\section*{Crossover temperature for parallel conduction through two barriers}

\subsection*{1. Conventions and premises}

A metal forms a planar contact of area $S$ with an n-type semiconductor. Here $q>0$ is the elementary charge, $k$ Boltzmann's constant, $h$ Planck's constant and $T$ the temperature, common to both sides. Barriers are quoted in volts: a barrier $\Phi$ means that the conduction-band edge at the interface lies $q\Phi$ above the Fermi level of the metal.

The bias $V$ is positive when the metal is positive with respect to the semiconductor (forward bias). Electron energies are measured from the Fermi level of the metal, so the Fermi level of the neutral semiconductor lies at $qV$. Current is counted positive when electrons pass from the semiconductor into the metal. Abbreviate
\begin{equation}
\beta=\frac{q}{kT},
\end{equation}
an inverse voltage. The premises are as follows.

\begin{enumerate}
\item \emph{Two barriers.} A fraction $f$ of the area has the low barrier $P-D$. The remaining fraction $1-f$ has the high barrier $P$. Here $0<f<1$ and $0<D<P$, and none of $f$, $P$, $D$ depends on $T$ or $V$.

\item \emph{Non-interacting areas.} In front of each area the band edge is that of a uniform contact with the same barrier, and its maximum lies at the interface. Each area carries the current density of that uniform contact, whatever its size, shape or neighbours. The whole bias $V$ drops across each barrier: there is no series or spreading resistance.

\item \emph{Thermionic emission.} The current is carried by conduction electrons that pass over the barrier, without tunnelling. At the interface, states moving towards the metal are occupied according to the Fermi level of the neutral semiconductor. States moving away from the metal are occupied according to the Fermi level of the metal.

\item \emph{Band and statistics.} There is one isotropic parabolic conduction band, with mass $m^*$ and spin degeneracy 2. Both Fermi levels lie far below the lower barrier top, $\beta(P-D)\gg1$ and $\beta(P-D-V)\gg1$, and Boltzmann occupation is used.

\item \emph{Equal emission.} The mass $m^*$ is the same in front of both kinds of area, and on both an electron above the barrier crosses with probability one.
\end{enumerate}

\subsection*{2. Current density of one uniform barrier}

Let the $z$ axis point from the semiconductor into the metal. At the interface an electron of momentum $\mathbf p$ has the energy and normal velocity
\begin{equation}
E=q\Phi+\frac{p_x^2+p_y^2+p_z^2}{2m^*},\qquad v_z=\frac{p_z}{m^*}.
\end{equation}
There are $2\,d^3p/h^3$ states per unit volume in the momentum element $d^3p$. By premises 3 and 4, those with $p_z>0$ have the occupation $e^{-(E-qV)/kT}$. By premise 5 each of these electrons enters the metal. Their current density is $q$ times their flux:
\begin{equation}\label{eq:flux}
J_{\rm s\to m}=\frac{2q}{h^3}\int_{p_z>0}d^3p\;\frac{p_z}{m^*}\,e^{-(E-qV)/kT}.
\end{equation}
The factor $e^{-\beta(\Phi-V)}$ leaves the integral, and the rest separates into three one-dimensional integrals. The two transverse ones are Gaussian:
\begin{equation}
\int_{-\infty}^{\infty}e^{-p_x^2/2m^*kT}\,dp_x=\sqrt{2\pi m^*kT},
\end{equation}
and likewise for $p_y$. In the normal one substitute $\epsilon=p_z^2/2m^*$, so that $d\epsilon=p_z\,dp_z/m^*$:
\begin{equation}
\int_0^{\infty}\frac{p_z}{m^*}\,e^{-p_z^2/2m^*kT}\,dp_z=\int_0^\infty e^{-\epsilon/kT}\,d\epsilon=kT.
\end{equation}
Multiplying the factors gives
\begin{equation}\label{eq:rich}
J_{\rm s\to m}=A^*T^2e^{-\beta(\Phi-V)},\qquad A^*=\frac{4\pi q\,m^*k^2}{h^3}.
\end{equation}
The Richardson constant $A^*$ does not contain $\Phi$. Under premise 5 it is therefore the same for both kinds of area.

The opposite flux is the same integral over $p_z<0$, with $|p_z|$ as the weight and with the Fermi level $0$ in place of $qV$. Hence $J_{\rm m\to s}=A^*T^2e^{-\beta\Phi}$. The net current density is the difference,
\begin{equation}\label{eq:uniform}
J(\Phi)=A^*T^2e^{-\beta\Phi}\left(e^{\beta V}-1\right).
\end{equation}
It vanishes at $V=0$ and has the sign of $V$.

The error of the Boltzmann occupation can be bounded. With $u=(E-qV)/kT$,
\begin{equation}
0<e^{-u}-\frac{1}{e^u+1}=\frac{e^{-u}}{e^u+1}<e^{-2u}.
\end{equation}
The function $e^{-2u}$ is the Boltzmann occupation at temperature $T/2$. By \eqref{eq:rich} its flux integral is $A^*(T/2)^2e^{-2\beta(\Phi-V)}$. So the Fermi--Dirac flux falls short of \eqref{eq:rich} by a fraction $\delta$ with
\begin{equation}\label{eq:bound}
0<\delta<\tfrac14\,e^{-\beta(\Phi-V)}.
\end{equation}
For the opposite flux the same bound holds with $V=0$.

\subsection*{3. Two areas in parallel}

By premise 2, equation \eqref{eq:uniform} applies to each area separately and with the same $V$. The two currents are
\begin{align}
I_{\rm lo}&=fS\,A^*T^2e^{-\beta(P-D)}\left(e^{\beta V}-1\right),\label{eq:lo}\\
I_{\rm hi}&=(1-f)S\,A^*T^2e^{-\beta P}\left(e^{\beta V}-1\right).\label{eq:hi}
\end{align}
Parallel currents add. The total has the form of a single diode current,
\begin{equation}\label{eq:total}
I=I_{\rm lo}+I_{\rm hi}=SJ_s\left(e^{\beta V}-1\right),\qquad J_s=A^*T^2Z,
\end{equation}
where $J_s$ is the mean saturation current density and
\begin{equation}\label{eq:Z}
Z(\beta)=f\,e^{-\beta(P-D)}+(1-f)\,e^{-\beta P}.
\end{equation}

For $V\neq0$ divide \eqref{eq:lo} by \eqref{eq:hi}. The area $S$, the prefactor $A^*T^2$, the bias factor and $e^{-\beta P}$ all cancel:
\begin{equation}\label{eq:ratio}
\frac{I_{\rm lo}}{I_{\rm hi}}=\frac{f}{1-f}\,e^{\beta D}=e^{\beta D-\Lambda},\qquad \Lambda\equiv\ln\frac{1-f}{f}.
\end{equation}
The exponent is the difference of two terms. The first, $\beta D$, is the logarithm of the ratio of the current densities and grows on cooling. The second, $\Lambda$, is the logarithm of the ratio of high to low area and is constant.

The share of the current carried by the low areas is
\begin{equation}\label{eq:share}
w\equiv\frac{I_{\rm lo}}{I}=\frac{f\,e^{-\beta(P-D)}}{Z}=\frac{1}{1+e^{\Lambda-\beta D}}.
\end{equation}
It does not depend on $V$, and is the same in forward and reverse bias. At $V=0$ both currents vanish, and $w$ is the share of the zero-bias conductance. Since $\beta D>0$ and $1/(1+e^{\Lambda})=f$,
\begin{equation}\label{eq:range}
f<w<1.
\end{equation}
The low areas thus carry a larger share of the current than their share of the area.

\subsection*{4. The crossover}

By \eqref{eq:share}, $w>1/2$ is equivalent to $e^{\Lambda-\beta D}<1$. The exponential is strictly increasing, so
\begin{equation}\label{eq:cond}
w>\tfrac12\quad\Longleftrightarrow\quad\frac{qD}{kT}>\Lambda.
\end{equation}
The sign of $\Lambda$ distinguishes two cases.

\emph{Case $f\ge1/2$.} Then $(1-f)/f\le1$ and $\Lambda\le0$. Since $qD/kT$ is positive, \eqref{eq:cond} is satisfied at every temperature. The low areas carry more than half the current, and there is no crossover.

\emph{Case $f<1/2$.} Then $\Lambda>0$. Multiplying \eqref{eq:cond} by the positive quantity $T/\Lambda$ keeps the direction of the inequality, and gives $T<qD/(k\Lambda)$. This is the result:
\begin{equation}\label{eq:Tstar}
\boxed{\;T^*=\frac{qD}{k\,\ln\dfrac{1-f}{f}}\;}\qquad\left(0<f<\tfrac12\right).
\end{equation}
Under premises 1--5, the low areas carry more than half the thermionic current for $T<T^*$, half at $T=T^*$, and less than half for $T>T^*$.

The crossover temperature is fixed by the barrier difference and the area fraction. It does not contain $P$, $A^*$, $S$ or $V$. The barrier $P$ and the bias enter through the range of validity. At $T^*$ one has $\beta=\Lambda/D$, so premise 4 holds at the crossover when
\begin{equation}\label{eq:valid}
\Lambda\,\frac{P-D}{D}\gg1\qquad\text{and}\qquad\Lambda\,\frac{P-D-V}{D}\gg1.
\end{equation}

Condition \eqref{eq:cond} can also be solved for $f$ at fixed $T$. Exponentiating gives $(1-f)/f<e^{\beta D}$, that is $1/f<1+e^{\beta D}$. The low areas therefore carry more than half the current when
\begin{equation}\label{eq:fstar}
f>f^*(T)=\frac{1}{1+e^{qD/kT}}.
\end{equation}

\subsection*{5. Width and sensitivity of the crossover}

Differentiate \eqref{eq:share}, and use $1-w=w\,e^{\Lambda-\beta D}$:
\begin{equation}\label{eq:dw}
\frac{dw}{d\beta}=\frac{D\,e^{\Lambda-\beta D}}{\left(1+e^{\Lambda-\beta D}\right)^2}=D\,w(1-w).
\end{equation}
With $d\beta/dT=-\beta/T$ this becomes
\begin{equation}
\frac{dw}{dT}=-\frac{\beta D}{T}\,w(1-w)<0,\qquad \left.\frac{dw}{dT}\right|_{T^*}=-\frac{\Lambda}{4T^*}.
\end{equation}
The share falls smoothly and monotonically on heating, so it passes through $1/2$ once.

To find the temperature $T_w$ at which the share has a prescribed value $w$, invert \eqref{eq:share}: $\beta D=\Lambda+\ln[w/(1-w)]$. The right side is positive in the range \eqref{eq:range}, and
\begin{equation}\label{eq:Tw}
T_w=\frac{qD}{k\left[\Lambda+\ln\dfrac{w}{1-w}\right]}.
\end{equation}
Define the width of the crossover as the interval in which $w$ falls from $3/4$ to $1/4$. This requires $f<1/4$, that is $\Lambda>\ln3$. Then
\begin{equation}\label{eq:width}
\frac{T_{1/4}-T_{3/4}}{T^*}=\frac{\Lambda}{\Lambda-\ln3}-\frac{\Lambda}{\Lambda+\ln3}=\frac{2\Lambda\ln3}{\Lambda^2-(\ln3)^2}.
\end{equation}
The relative width does not contain $D$. It decreases as $\Lambda$ grows, because the last denominator divided by $\Lambda$ increases with $\Lambda$. A smaller $f$ thus gives a relatively sharper crossover.

For the sensitivity of $T^*$ to the parameters, use $d\Lambda/df=-1/[f(1-f)]$ in \eqref{eq:Tstar}:
\begin{equation}\label{eq:sens}
\frac{\partial\ln T^*}{\partial\ln D}=1,\qquad \frac{\partial\ln T^*}{\partial\ln f}=\frac{1}{(1-f)\Lambda}.
\end{equation}
Both are positive for $f<1/2$. A larger barrier difference or a larger low-barrier area extends the dominance of the low areas to higher temperature.

\subsection*{6. The crossover in the Richardson plot}

Take the Richardson plot to be the graph against $\beta$ of
\begin{equation}
y(\beta)=\ln\frac{J_s}{A^*T^2}=\ln Z.
\end{equation}
Each term of \eqref{eq:Z}, taken alone, gives a straight line:
\begin{equation}
y_{\rm lo}=\ln f-\beta(P-D),\qquad y_{\rm hi}=\ln(1-f)-\beta P.
\end{equation}
Their difference is $y_{\rm lo}-y_{\rm hi}=\beta D-\Lambda$. For $f<1/2$ the lines therefore intersect at $T^*$. There the two terms of $Z$ are equal, and the plot lies $\ln2$ above the intersection.

\emph{Slope.} Define the activation barrier $\Phi_{\rm act}$ as minus the slope of the plot. Differentiating \eqref{eq:Z} and inserting \eqref{eq:share} gives
\begin{equation}\label{eq:act}
\Phi_{\rm act}\equiv-\frac{dy}{d\beta}=w(P-D)+(1-w)P=P-wD.
\end{equation}
This is the mean of the two barriers weighted by their currents. It rises on heating and passes the midpoint $P-D/2$ at $T^*$. One more derivative, with \eqref{eq:dw}, gives
\begin{equation}
\frac{d^2y}{d\beta^2}=D^2\,w(1-w)>0.
\end{equation}
The plot is convex. The product $w(1-w)$ is largest at $w=1/2$, so the second derivative has its maximum $D^2/4$ at $T^*$.

\emph{Height.} Define the apparent barrier $\Phi_{\rm app}$ as that of a uniform contact with the same $A^*$ and the same $J_s$ at the given temperature. Then $e^{-\beta\Phi_{\rm app}}=Z$, or
\begin{equation}\label{eq:app}
\Phi_{\rm app}=P-\frac1\beta\ln\left(1-f+f\,e^{\beta D}\right).
\end{equation}
At the crossover $f\,e^{\beta D}=1-f$ and $1/\beta=D/\Lambda$, so
\begin{equation}
\Phi_{\rm app}(T^*)=P-\frac{D}{\Lambda}\ln\left[2(1-f)\right].
\end{equation}

\emph{Intercept.} The tangent to the plot at a given $\beta$ meets the axis $\beta=0$ at $y+\beta\Phi_{\rm act}$. Call this intercept $\ln(A_{\rm app}/A^*)$; it defines an apparent Richardson constant $A_{\rm app}$. From \eqref{eq:share}, $y$ can be written in two ways:
\begin{equation}
y=\ln\frac fw-\beta(P-D)=\ln\frac{1-f}{1-w}-\beta P.
\end{equation}
Add $w$ times the first form to $1-w$ times the second. By \eqref{eq:act} the terms in $\beta$ combine to $-\beta\Phi_{\rm act}$, which leaves
\begin{equation}\label{eq:Aapp}
\ln\frac{A_{\rm app}}{A^*}=w\ln\frac fw+(1-w)\ln\frac{1-f}{1-w}.
\end{equation}
Since $w\neq f$, the inequality $\ln s<s-1$ for $s\neq1$ applies to both logarithms. The right side is then less than $(f-w)+(w-f)=0$, so $A_{\rm app}<A^*$. At the crossover, $w=1/2$ gives
\begin{equation}
A_{\rm app}(T^*)=2\sqrt{f(1-f)}\;A^*.
\end{equation}

\emph{Order of the barriers.} The intercept equals $\beta(\Phi_{\rm act}-\Phi_{\rm app})$ and is negative, so $\Phi_{\rm act}<\Phi_{\rm app}$. Convexity of the exponential gives $1-f+f\,e^{\beta D}>e^{f\beta D}$, so $\Phi_{\rm app}<P-fD$ by \eqref{eq:app}. Finally $w<1$ in \eqref{eq:act} gives $\Phi_{\rm act}>P-D$. Together,
\begin{equation}\label{eq:order}
P-D<\Phi_{\rm act}<\Phi_{\rm app}<P-fD,
\end{equation}
where $P-fD$ is the mean of the two barriers weighted by their areas.

\subsection*{7. Contact resistivity}

Define the contact resistivity by $1/\rho_c=S^{-1}\,dI/dV$ at $V=0$. From \eqref{eq:total}, $1/\rho_c=\beta J_s$, and so
\begin{equation}\label{eq:rho}
\rho_c=\frac{k}{qA^*T}\,e^{\beta\Phi_{\rm app}}.
\end{equation}
Let $\rho_{\rm lo}$ and $\rho_{\rm hi}$ be the resistivities of uniform contacts, given by \eqref{eq:rho} with $P-D$ and $P$ in place of $\Phi_{\rm app}$. Then \eqref{eq:Z} reads
\begin{equation}
\frac1{\rho_c}=\frac{f}{\rho_{\rm lo}}+\frac{1-f}{\rho_{\rm hi}}.
\end{equation}
The two terms are equal at $T^*$, where $\rho_c=\rho_{\rm hi}/[2(1-f)]$.

\subsection*{8. The role of equal Richardson constants}

Replace the unit crossing probability of premise 5 by a constant probability for each kind of area, the same in both directions. It multiplies the integral \eqref{eq:flux} and the opposite flux. The areas then have different Richardson constants $A_{\rm lo}$ and $A_{\rm hi}$, and the ratio \eqref{eq:ratio} gains the factor $A_{\rm lo}/A_{\rm hi}$. This replaces $\Lambda$ by $\Lambda+\ln(A_{\rm hi}/A_{\rm lo})$, and the steps of Section 4 give
\begin{equation}
T^*=\frac{qD}{k\,\ln\dfrac{(1-f)A_{\rm hi}}{fA_{\rm lo}}},\qquad fA_{\rm lo}<(1-f)A_{\rm hi}.
\end{equation}
For $A_{\rm lo}=A_{\rm hi}$ the formula reduces to \eqref{eq:Tstar} and its condition to $f<1/2$.

\subsection*{9. Illustration: NiSi$_2$ grains of type A and type B on n-Si(111)}

Model the contact as two kinds of grain, labelled type A and type B, that obey premises 1--5 for biases up to 0.1 V and temperatures up to 450 K. The following parameters are assumed, and the results are those of the model:
\begin{itemize}
\item type B grains have the high barrier, $P$ = 0.8 V;
\item type A grains have a barrier lower by $D$ = 0.15 V;
\item type A grains cover the area fraction $f$ = 0.005;
\item the ratio of $m^*$ to the free-electron mass is 1 for both.
\end{itemize}
The low barrier is then 0.65 V, and \eqref{eq:rich} gives $A^*$ = 120 A\,cm$^{-2}$\,K$^{-2}$. Both barriers place the Fermi level of the metal inside the gap of Si, which is 1.12 eV at 300 K (compiled value, Wing 2021).

The two ingredients of \eqref{eq:Tstar} are $qD/k$ = 1741 K and $\Lambda$ = 5.293. Their quotient is the crossover temperature,
\begin{center}
$T^*$ = 329 K.
\end{center}
At the largest bias the smaller of the two quantities in \eqref{eq:valid} is 19.4. Over the whole stated range of bias and temperature, \eqref{eq:bound} limits the error of each flux from the Boltzmann occupation to 0.17 parts per million.

The table follows from \eqref{eq:share}, \eqref{eq:act}, \eqref{eq:app}, \eqref{eq:Aapp} and \eqref{eq:rho}. Its third row is the crossover.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $w$ & $\Phi_{\rm act}$ (V) & $\Phi_{\rm app}$ (V) & $A_{\rm app}/A^*$ & $\log_{10}[\rho_c/(\Omega\,\mathrm{cm}^2)]$ \\
\hline
250 & 0.841 & 0.674 & 0.760 & 0.018 & 6.79 \\
300 & 0.625 & 0.706 & 0.775 & 0.071 & 4.39 \\
329 & 0.500 & 0.725 & 0.780 & 0.141 & 3.30 \\
400 & 0.281 & 0.758 & 0.789 & 0.408 & 1.19 \\
450 & 0.194 & 0.771 & 0.792 & 0.583 & 0.07 \\
\hline
\end{tabular}
\end{center}

Each row obeys the ordering \eqref{eq:order}, whose upper end is $P-fD$ = 0.799 V. By \eqref{eq:Tw} the type A grains carry three quarters of the current at 272 K and one quarter at 415 K. The relative width \eqref{eq:width} is 0.434. By \eqref{eq:sens}, a small relative change of $f$ changes $T^*$ by 0.190 times that relative amount.

The type A grains carry nearly all the current when the contact is cold and lose their share smoothly on heating, passing $w=1/2$ at $T^*$ = 329 K for the model contact. The curves show \eqref{eq:share} against $T$ at fixed $D$ = 0.15 V, for $f$ = 0.005 and for one fifth of and three times that fraction. A smaller $f$ moves the crossover to a lower temperature and makes it sharper.

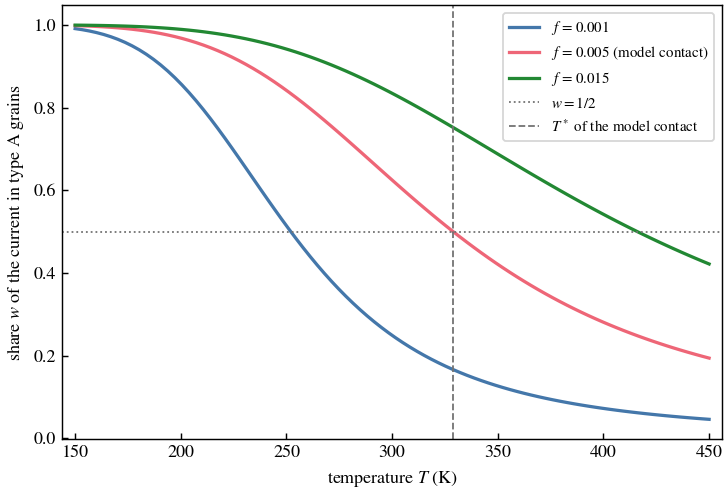

At 300 K the threshold \eqref{eq:fstar} is 0.30\,\% of the area. The type A grains cover 0.50\,\%, which exceeds it, in agreement with this temperature being below $T^*$. They carry 62\,\% of the thermionic current of the model contact.